Dear colleague,

How does the polarisability of a chain with alternating site energies change when you alter its hopping, its site-energy contrast, its length, the probe frequency or its number of electrons? For each change I first find the sign and bracket the size by reasoning, and then calculate. All five answers follow from the Adler–Wiser formula.

## The formula behind the predictions

Take non-interacting electrons in a rigid, periodic, spin-independent potential. The Bloch states $|nk\rangle$ are normalised in a periodic volume $\Omega$ and have energies $\varepsilon_{nk}$ and occupations $f_{nk}$ between 0 and 1 per spin. Add a weak potential energy $V_{G'}\,e^{i(q+G')\cdot r}e^{-iz\tau/\hbar}$, where $G'$ is a reciprocal lattice vector, $\tau$ is time and $z=\hbar\omega+i\eta$ with $\eta\to0^+$. Between the states $|1\rangle=|nk\rangle$ and $|2\rangle=|n',k+q\rangle$, the linearised equation of motion of the density matrix $\gamma$ reads

$$z\,\delta\gamma_{21}=(\varepsilon_2-\varepsilon_1)\,\delta\gamma_{21}+(f_1-f_2)\,V_{21}.$$

The induced number density at wavevector $q+G$ is $\delta n_G=(2/\Omega)\sum\langle1|e^{-i(q+G)\cdot r}|2\rangle\,\delta\gamma_{21}$, where the 2 counts spin. Writing $\delta n_G=\sum_{G'}\chi^0_{GG'}V_{G'}$ gives the Adler–Wiser polarisability,

$$\chi^0_{GG'}(q,z)=\frac{2}{\Omega}\sum_{k,n,n'}\frac{(f_{nk}-f_{n',k+q})\,M_G M_{G'}^*}{z+\varepsilon_{nk}-\varepsilon_{n',k+q}},\qquad M_G=\langle nk|e^{-i(q+G)\cdot r}|n',k+q\rangle. \tag{1}$$

Suppose also that the Hamiltonian is invariant under time reversal and that $f$ is a non-increasing function of energy. Time reversal pairs the transition $(n,k)\to(n',k+q)$ with $(n',-k-q)\to(n,-k)$. The partner has the same $M_G$, while $f_1-f_2$ and $D=\varepsilon_2-\varepsilon_1$ change sign. Averaging the two terms at $z=iu$, with real $u\neq0$, gives

$$\chi^0_{GG'}(q,iu)=-\frac{2}{\Omega}\sum_{k,n,n'}\frac{(f_1-f_2)\,D}{D^2+u^2}\,M_GM_{G'}^*. \tag{2}$$

Each fraction is real and non-negative, and each $M_GM_{G'}^*$ is a Hermitian, positive semidefinite matrix in $G,G'$. Under these premises $\chi^0$ is therefore Hermitian and negative semidefinite on the imaginary frequency axis.

## The chain before any change

Let the chain run along $x$ with period $a$, so that $\Omega$ is its length. Sites a distance $a/2$ apart have energies $-\Delta$ and $+\Delta$ in turn, and nearest neighbours are coupled by $-t$, with $\Delta,t>0$. Each site carries one orbital, and $x$ is diagonal in these orthonormal orbitals. The temperature is zero, and there are two electrons per cell until I say otherwise.

I use Bloch sums that carry the phases $e^{ikx}$ of the site positions, and I write $\varphi=ka/2$. Then

$$H(k)=\begin{pmatrix}-\Delta&-2t\cos\varphi\\-2t\cos\varphi&\Delta\end{pmatrix},\qquad E=\sqrt{\Delta^2+4t^2\cos^2\varphi},\qquad \theta=\arctan\frac{2t\cos\varphi}{\Delta}. \tag{3}$$

The full band has energy $-E$ and eigenvector $(\cos\frac\theta2,\sin\frac\theta2)$. The empty band has energy $+E$ and eigenvector $(-\sin\frac\theta2,\cos\frac\theta2)$. The gap, $2\Delta$, lies at the zone edge $\varphi=\pi/2$.

In this basis $M_0$ is the overlap of the eigenvectors at $k$ and $k+q$. It equals $\sin[(\theta_k-\theta_{k+q})/2]$ from the lower band to the upper one, and $\cos[(\theta_k-\theta_{k+q})/2]$ within a band. Upward and downward transitions contribute equally to (2), so

$$\chi^0_{00}(q,iu)=-4\int_{-\pi/a}^{\pi/a}\frac{dk}{2\pi}\,\frac{D}{D^2+u^2}\,\sin^2\frac{\theta_k-\theta_{k+q}}{2},\qquad D=E_k+E_{k+q}. \tag{4}$$

The quantity I predict is $\alpha$, the induced dipole per cell divided by the electric field along the chain. For electrons of charge $-e$, the potential energy $Ve^{iqx}$ corresponds to the field $iqV/e$, and the dipole per length $P$ obeys $-iqP=-e\,\delta n_0$. Hence

$$\alpha=-e^2a\,\lim_{q\to0}\frac{\chi^0_{00}}{q^2}. \tag{5}$$

For small $q$ the squared sine in (4) becomes $(q^2/4)(d\theta/dk)^2$, with $d\theta/dk=-a\Delta t\sin\varphi/E^2$. Replacing $u^2$ by $-(\hbar\omega)^2$ for a real frequency with $0\le\hbar\omega<2\Delta$, I obtain

$$\alpha(\omega)=\frac{e^2a^2\Delta^2t^2}{\pi}\int_0^{\pi/2}\frac{\sin^2\varphi}{E^5}\,\frac{d\varphi}{1-(\hbar\omega/2E)^2}. \tag{6}$$

For the static value $\alpha_0$, put $W^2=\Delta^2+4t^2$ and $m=4t^2/W^2$, so that $E^2=W^2(1-m\sin^2\varphi)$. Let $\mathbf K(m)$ and $\mathbf E(m)$ be the complete elliptic integrals, the integrals of $(1-m\sin^2\varphi)^{-1/2}$ and $(1-m\sin^2\varphi)^{1/2}$ from 0 to $\pi/2$. Differentiating the identity $\int_0^{\pi/2}(1-m\sin^2\varphi)^{-3/2}d\varphi=\mathbf E/(1-m)$ with respect to $m$ supplies the integral in (6):

$$\alpha_0=\frac{e^2a^2W}{12\pi\Delta^2}\Big[(1+m)\,\mathbf E(m)-(1-m)\,\mathbf K(m)\Big]. \tag{7}$$

My numbers belong to a model chain with the assumed parameters $a$ = 0.5 nm, $\Delta$ = 1.0 eV and $t$ = 0.6 eV. Its gap is 2 eV, and (7) gives the polarisability volume $\alpha_0/4\pi\epsilon_0$ = 19.1 Å³ per cell.

To describe small changes, let $\langle\cdots\rangle$ denote the average over $0\le\varphi\le\pi/2$ with weight $\sin^2\varphi/E^5$. Logarithmic differentiation of (6) at $\omega=0$ gives

$$s_t\equiv\frac{\partial\ln\alpha_0}{\partial\ln t}=5\lambda-3,\qquad s_\Delta\equiv\frac{\partial\ln\alpha_0}{\partial\ln\Delta}=2-5\lambda,\qquad \lambda=\left\langle\frac{\Delta^2}{E^2}\right\rangle. \tag{8}$$

## 1. You raise the hopping by 10 %

**Reasoning.** Two effects compete. The transition energies $2E$ grow everywhere except at the zone edge, which lowers $\alpha_0$. The prefactor $t^2$, which comes from the mixing of the two sublattices, raises it.

Since $E$ grows with $t$, (6) shows that $\alpha_0/t^2$ falls, so $s_t<2$. For a bound on the other side, substitute $y=2t\cos\varphi/\Delta$:

$$\alpha_0=\frac{e^2a^2t}{2\pi\Delta^2}\int_0^{2t/\Delta}\frac{\sqrt{1-(\Delta y/2t)^2}}{(1+y^2)^{5/2}}\,dy. \tag{9}$$

Both the range and the integrand grow with $t$, so $\alpha_0/t$ rises. The mixing therefore wins at every ratio $t/\Delta$:

$$1<s_t<2,\qquad\text{equivalently}\qquad \tfrac45<\lambda<1. \tag{10}$$

The two ends correspond to the limit $\alpha_0\to e^2a^2t^2/4\Delta^3$ of (6) for $t\ll\Delta$ and the limit $\alpha_0\to e^2a^2t/3\pi\Delta^2$ of (9) for $t\gg\Delta$. Multiplying $t$ by $g>1$ multiplies $\alpha_0$ by a factor between $g$ and $g^2$. You should expect a rise of between 10 % and 21 %, although the gap has not moved.

The logarithmic slope $s_t$ of (8) is plotted against the hopping, with $\Delta$ held at 1.0 eV and the model's $t$ = 0.6 eV marked. It stays inside the bracket (10), falling from 2 for $t\ll\Delta$ towards 1 for $t\gg\Delta$. Our chain lies in the crossover, where neither limiting power law is accurate.

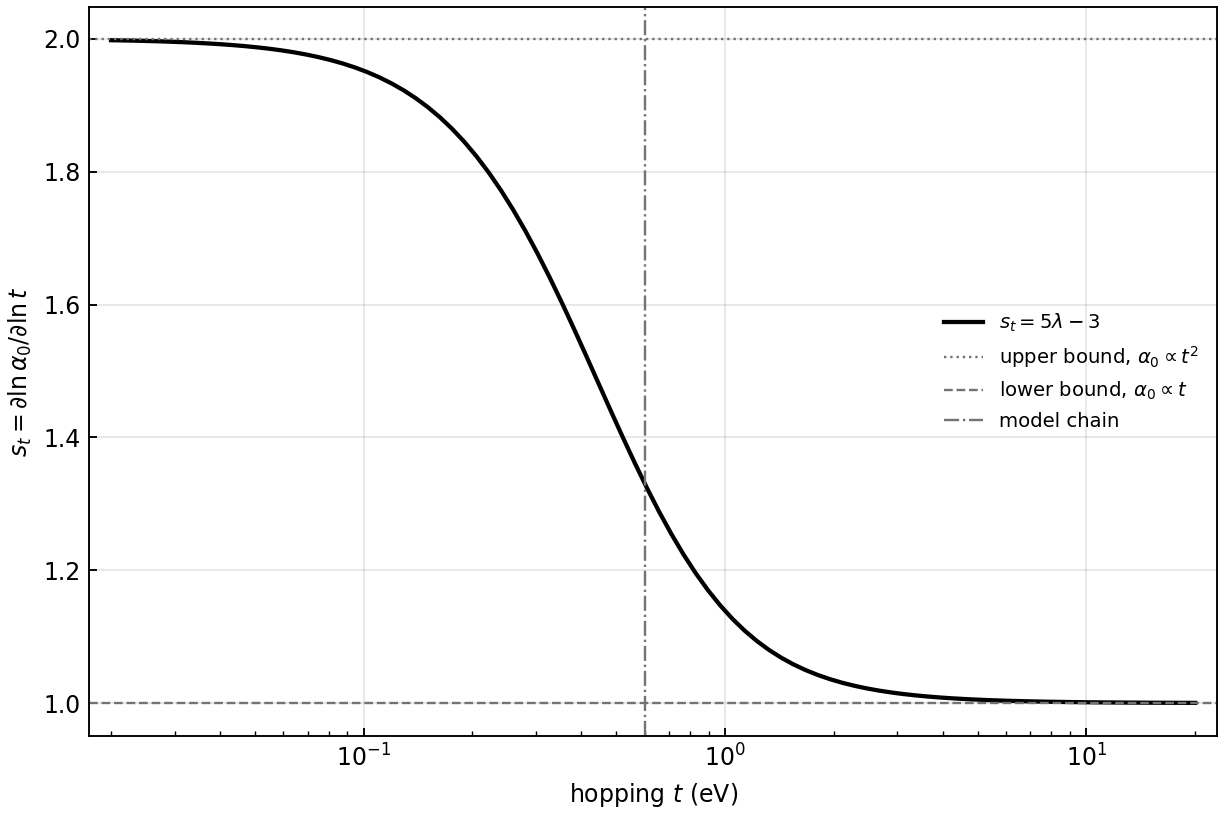

**Calculation.** The model has $\lambda$ = 0.866 and $s_t$ = 1.33. Evaluating (7) at the new hopping gives a rise of 13.3 %.

## 2. You raise the site-energy contrast by 10 %

**Reasoning.** By (6), $\alpha_0/e^2a^2$ is homogeneous of degree $-1$ in $t$ and $\Delta$ together. Thus $s_t+s_\Delta=-1$, and (10) gives $-3<s_\Delta<-2$.

You can see the size by making the change in two steps. First multiply both $\Delta$ and $t$ by $g$, which leaves the eigenvectors alone and divides $\alpha_0$ by $g$ through the energy denominators. Then bring $t$ back down, which costs a further factor between $g$ and $g^2$. So $\alpha_0$ falls faster than the inverse square of the gap, here by between 17.4 % and 24.9 %.

**Calculation.** The model has $s_\Delta$ = −2.33, and (7) gives a fall of 20.1 %.

## 3. You stretch the chain by 1 %

I assume that $\Delta$ stays fixed and that the hopping follows $t\propto a^{-p}$, with the assumed exponent $p$ = 2.

**Reasoning.** Longer bonds mean larger dipoles, which gives the factor $a^2$ in (6), while the weaker hopping acts the other way. Together they give

$$\frac{d\ln\alpha_0}{d\ln a}=2-p\,s_t. \tag{11}$$

By (10), stretching raises $\alpha_0$ if $p\le1$ and lowers it if $p\ge2$, whatever the ratio $t/\Delta$. Between these exponents the sign depends on that ratio. For our $p$ the slope lies between $-2$ and 0, so you should expect a fall of less than 1.97 %.

**Calculation.** The slope (11) is −0.660. Inserting the new $a$ and $t$ in (7) gives a fall of 0.664 %. The slope of this model would change sign at $p=2/s_t$ = 1.50.

## 4. You probe at a photon energy of 0.8 eV instead of statically

**Reasoning.** Below the gap every transition is driven beneath its resonance, and the last factor in (6) exceeds 1. The response therefore grows. With $\beta=(\hbar\omega/2\Delta)^2$,

$$\frac{\alpha(\omega)}{\alpha_0}=\left\langle\frac{1}{1-\beta\Delta^2/E^2}\right\rangle. \tag{12}$$

An upper bound follows from $E\ge\Delta$. For a lower bound, $1/(1-v)$ is convex for $v<1$, so Jensen's inequality puts the average above $1/(1-\lambda\beta)$. With (10),

$$\frac{1}{1-\frac45\beta}<\frac{\alpha(\omega)}{\alpha_0}<\frac{1}{1-\beta}. \tag{13}$$

You need no knowledge of the hopping to use this bracket. Here $\beta$ = 0.160, so the rise lies between 14.7 % and 19.0 %.

**Calculation.** Integrating (6) gives a rise of 16.2 %, to $\alpha(\omega)/4\pi\epsilon_0$ = 22.2 Å³. On the imaginary axis $\beta$ becomes $-(u/2\Delta)^2$, and (12) then decreases with $|u|$ while staying positive, as (2) and (5) require.

## 5. You add 0.05 electrons per cell at that frequency

Keep the bands fixed and put $\nu$ extra electrons per cell into the upper band, with $0<\nu<2$. They fill the states around the zone edge, $\varphi_F<|\varphi|\le\pi/2$, where $\varphi_F=\pi/2-\pi\nu/4$. I take $q\to0$ at a fixed frequency with $0<\hbar\omega<2\Delta$.

**Reasoning.** Two effects now act in the same direction. First, the occupation difference in (1) vanishes for vertical transitions into the filled states, which removes a positive piece of (6). Second, the added electrons move within their band, and a free carrier oscillates in antiphase with the force on it, contributing $-e^2/m^*\omega^2$. Expanding $E$ about the zone edge gives the mass $m^*=\hbar^2\Delta/a^2t^2$.

For an estimate, give all the added electrons their zone-edge values. The blocked interval of $\varphi$ has width $\pi\nu/4$, so

$$\delta\alpha\approx-\frac{\nu e^2a^2t^2}{\Delta}\left[\frac{1}{4\Delta^2-(\hbar\omega)^2}+\frac{1}{(\hbar\omega)^2}\right]. \tag{14}$$

This predicts a fall of 54.4 % from the value $\alpha(\omega)$ of the undoped chain.

**Calculation.** The interband part is (6) with its upper limit lowered to $\varphi_F$. In the intraband part of (1), shift $k$ in the term containing $f_{k+q}$ and expand to order $q^2$:

$$\chi^0_{00,\text{intra}}=\frac{2q^2}{(\hbar\omega)^2}\int\frac{dk}{2\pi}\,f_k\,\frac{d^2E}{dk^2}=\frac{2q^2\,|E'_F|}{\pi(\hbar\omega)^2}.$$

Here $|E'_F|=at^2\sin(2\varphi_F)/E_F$ is the band slope at the Fermi points, and $E_F=E(\varphi_F)$. With (5),

$$\alpha_\nu(\omega)=\frac{e^2a^2t^2}{\pi}\left[\int_0^{\varphi_F}\frac{\Delta^2\sin^2\varphi\;d\varphi}{E^5\,[1-(\hbar\omega/2E)^2]}-\frac{2\sin2\varphi_F}{E_F\,(\hbar\omega)^2}\right]. \tag{15}$$

The integrand of (6) is largest at the zone edge, and $\sin(2\varphi_F)/E_F<\pi\nu/2\Delta$. The estimate (14) is therefore an upper bound on the size of the fall. Equation (15) gives a fall of 54.3 %, of which 8.68 percentage points come from blocked transitions and 45.6 from intraband motion.

At $\nu$ = 0.2 the intraband term outweighs the interband one, and $\alpha_\nu/4\pi\epsilon_0$ = −24.4 Å³ is negative. This agrees with (2), which constrains the imaginary axis: replacing $(\hbar\omega)^2$ by $-u^2$ makes both terms of (15) positive.

The sign of the doping effect depends on the order of limits. If you set $\omega=0$ before letting $q\to0$, the ratio $(f_k-f_{k+q})/(E_k-E_{k+q})$ in (1) tends to $df/dE$. Then $\chi^0_{00}$ tends to $-2/\pi|E'_F|$, which is minus the density of states per length, and $-e^2a\chi^0_{00}/q^2$ grows as $+1/q^2$. The electrons that lower the response at finite frequency thus raise the static response at long wavelength.

## The five answers together

The first four rows refer to $\alpha_0$, and the last to the undoped $\alpha(\omega)$. The first two brackets hold for any $t$ and $\Delta$. The third uses the model's $p$, the fourth its $\Delta$, and the last its $\Delta$ and $t$.

| Change | Lower bound (%) | Upper bound (%) | Calculated (%) |
|---|---|---|---|
| Hopping up by 10 % | +10 | +21 | +13.3 |
| Contrast up by 10 % | −24.9 | −17.4 | −20.1 |
| Stretch by 1 % | −1.97 | 0 | −0.664 |
| Photon energy from 0 to 0.8 eV | +14.7 | +19.0 | +16.2 |
| 0.05 electrons added per cell | −54.4 | 0 | −54.3 |

The first four responses are tied together by the single number $\lambda$. Expanding (12) gives $\alpha(\omega)/\alpha_0=1+\lambda\beta+O(\beta^2)$. If you measure the gap and the low-frequency dispersion of a chain that obeys these premises, you obtain $\lambda$. Equation (8) then predicts its response to hopping and contrast, and a measured stretch coefficient fixes $p$ through (11).